# Clamp heat loss of a radiating filament in initiated CVD

## Problem

A nichrome filament for initiated chemical vapour deposition has diameter $d$ = 0.5 mm and length $L$ = 300 mm. A direct current holds its central plateau at $T_0$ = 550 K, and clamps hold both ends at $T_c$ = 300 K.

Represent the filament by a model wire with assumed, temperature-independent properties: thermal conductivity $k$ = 15 W/(m·K), emissivity $\varepsilon$ = 0.5 and resistivity $\rho$ = 1.1 × 10⁻⁶ Ω·m. All results belong to this model. The Stefan–Boltzmann constant is $\sigma$ = 5.670 × 10⁻⁸ W/(m²·K⁴).

Assume a steady state, uniform temperature over each cross-section, no heat exchange with the gas, and cold surroundings that return no radiation. Treat each half of the wire as semi-infinite.

Find:

1. the current and electrical power;
2. the heat flux and heat flow into each clamp;
3. the distance from a clamp at which the wire comes within 10 K of the plateau.

## Solution

### 1. Current and power

Measure $x$ from a clamp into the wire. The cross-section is $A=\pi d^2/4$ = 0.196 mm². At current $I$, conduction, Joule heating and radiation balance per unit length:

$$kA\,T''+\frac{I^2\rho}{A}-\pi d\,\varepsilon\sigma T^4=0 .$$

On the plateau $T''=0$, so the Joule power per unit length is

$$p=\frac{I^2\rho}{A}=\pi d\,\varepsilon\sigma T_0^4 .$$

This gives $p$ = 4.08 W/m and $I=\sqrt{pA/\rho}$ = 0.853 A. Since $\rho$ is constant, $p$ is uniform and the total power is $P=pL$ = 1.22 W.

### 2. Loss into a clamp

Eliminating the current gives

$$kT''=\frac{4\varepsilon\sigma}{d}\left(T^4-T_0^4\right).$$

Multiply by $T'$ and integrate from $x$ to the plateau, where $T\to T_0$ and $T'\to0$:

$$\frac{k}{2}\,T'^2=\frac{4\varepsilon\sigma}{d}\,F(T),$$

$$F(T)=\int_T^{T_0}\left(T_0^4-\tau^4\right)d\tau=\frac45T_0^5-T_0^4T+\frac15T^5 .$$

Count the flux as positive into the clamp, $q=kT'(0)$. The temperature rises with $x$, so the positive root applies:

$$\boxed{q=\sqrt{\frac{8k\varepsilon\sigma}{d}\left(\frac45T_0^5-T_0^4T_c+\frac15T_c^5\right)}}$$

The two factors are $8k\varepsilon\sigma/d$ = 0.00680 W²/(m⁴·K⁵) and $F(T_c)$ = 1.33 × 10¹³ K⁵. Their product has the unit W²/m⁴, and its root is $q$ = **301 kW/m²**.

Each clamp receives $Q=qA$ = **59.1 mW**. Together the clamps take $2Q/P$ = 9.66 % of the electrical power; the rest is radiated.

### 3. Length of the cool ends

With $u=T/T_0$, the polynomial factorises:

$$F=2T_0^5(1-u)^2s(u)^2,\qquad s(u)=\sqrt{\frac{u^3+2u^2+3u+4}{10}} .$$

The gradient becomes

$$T'=\frac{T_0-T}{\lambda}\,s(u),\qquad \lambda=\sqrt{\frac{kd}{16\varepsilon\sigma T_0^3}} .$$

Because $s(1)=1$, the temperature deficit near the plateau decays exponentially over the length $\lambda$ = 9.97 mm.

Linearising $T^4$ about $T_0$ amounts to setting $s=1$ everywhere and gives $q_{\rm lin}=k(T_0-T_c)/\lambda$ = 376 kW/m². At the clamp, however, $u_c=T_c/T_0$ = 0.545 and $s(u_c)$ = 0.800, so linearisation overestimates the loss by 25 %.

Separating variables gives the distance at which the wire reaches $T_1$ = 540 K:

$$x_1=\lambda\int_{u_c}^{T_1/T_0}\frac{du}{(1-u)\,s(u)} .$$

Numerical integration yields $x_1$ = **34.4 mm**. The central $L-2x_1$ = 231 mm of the model filament, or 77 % of its length, therefore lies within 10 K of the plateau.

The full temperature profile $T(x)$ leaves the clamp less steeply than the linearised one, $T_0-(T_0-T_c)e^{-x/\lambda}$, which is why linearisation overestimates the loss. Both are plotted for the model wire with $T_c$ = 300 K and $T_0$ = 550 K. They draw together near the plateau, so the linearised curve reaches $T_1$ only slightly early, at 32.1 mm instead of $x_1$ = 34.4 mm.

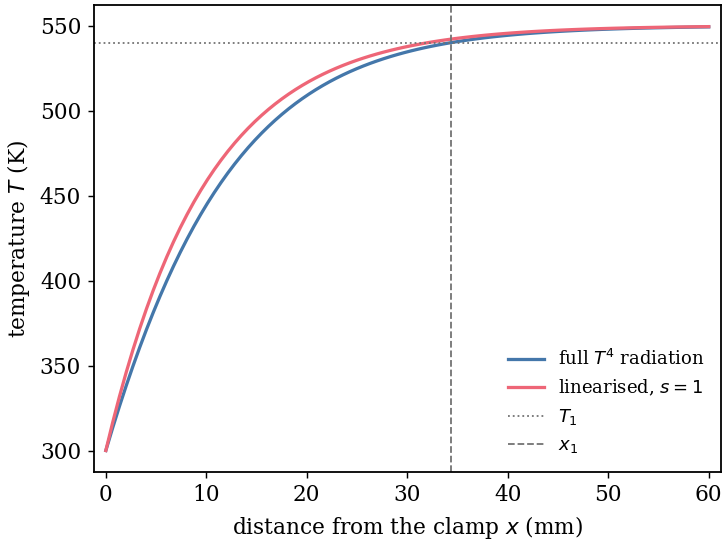

